Dear colleague,

Shot noise makes a simulated isotropic W recess run too fast. The formula for the excess speed, δv∞ = v²Ω/(4ν dx), assumes that the roughness of the front is already stationary. A recess that starts from a flat surface has to build up that roughness first, so its excess is smaller.

Let h(x,t) be the etched depth, positive into the metal, in a two-dimensional simulation of a wide, statistically uniform front:

∂h/∂t = v √(1 + h_x²) + ν h_xx + η.

Here v is the normal speed, ν the smoothing coefficient, and subscripts denote derivatives. Each simulated particle removes an area Ω, independently of the others. At small slope, a cell of width dx receives on average v dx Δt/Ω particles in a time Δt, and each deepens it by Ω/dx. With Poisson counts, the depth increment has variance vΩ Δt/dx. The noise η therefore has zero mean and correlation vΩ δ(x−x′) δ(t−t′). Wavenumbers are kept up to |k| = π/dx.

WHERE THE ASSUMPTION ENTERS

The mean of h_xx vanishes, so to lowest order in the slope variance the excess speed is

δv = (v/2) ⟨h_x²⟩, with ⟨h_x²⟩ = ∫ k² S(k,t) dk/(2π).

To the same order the depth spectrum S obeys the linear equation

∂S/∂t = vΩ − 2νk² S.

Setting ∂S/∂t = 0 is the assumption. It gives k²S = vΩ/(2ν) for every k, hence ⟨h_x²⟩ = vΩ/(2ν dx) and the formula for δv∞.

THE CORRECTION

For a flat start, S(k,0) = 0, the solution is

S = [vΩ/(2νk²)] [1 − exp(−2νk²t)].

Long waves relax slowly and are missing at first. Integrating over k gives

δv(t) = δv∞ [1 − q(t)],
q(t) = dx/√(8πνt) · erf(π√(2νt)/dx).

For 2π²νt ≫ dx² the error function tends to 1, and the first correction is

q ≈ dx/√(8πνt).

The etched depth depends on the average of q over the run time T. Integrating the last expression from 0 to T and dividing by T gives, to leading order at late T,

Q ≈ dx/√(2πνT),

twice the value of q at the end. Neither q nor Q contains Ω: using more, smaller particles reduces the bias but leaves the fractional correction unchanged.

SIZE IN YOUR RECESS

Take v = 0.5 nm/s, dx = 1 nm and a run of T = 20 s. I assume ν = 0.5 nm²/s and Ω = 0.05 nm² per particle, so the figures below belong to this model.

Stationary slope variance: 0.0250
Stationary excess speed δv∞: 0.00625 nm/s, or 1.25 % of v
Reduction q at the end of the run: 6.31 %
Average reduction Q, with the error function kept: 12.1 %
Excess depth from the stationary formula: 0.125 nm
Excess depth from the flat start: 0.110 nm

If you subtract δv∞T from the simulated depth, you therefore overcorrect by 0.0151 nm. Subtract δv∞T(1 − Q) instead.

The late-time form of Q lies above the average with the error function kept, and for runs shorter than 0.32 s it would remove more than the whole stationary excess. The reductions are plotted against the run time T, with dx = 1 nm and ν = 0.5 nm²/s held fixed. For long runs the two curves for Q merge, at twice the value of q at the end of the run.

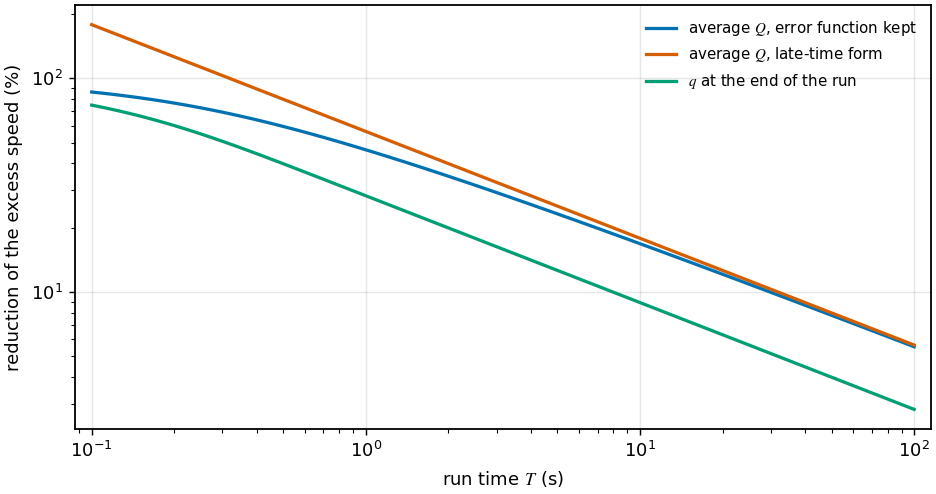

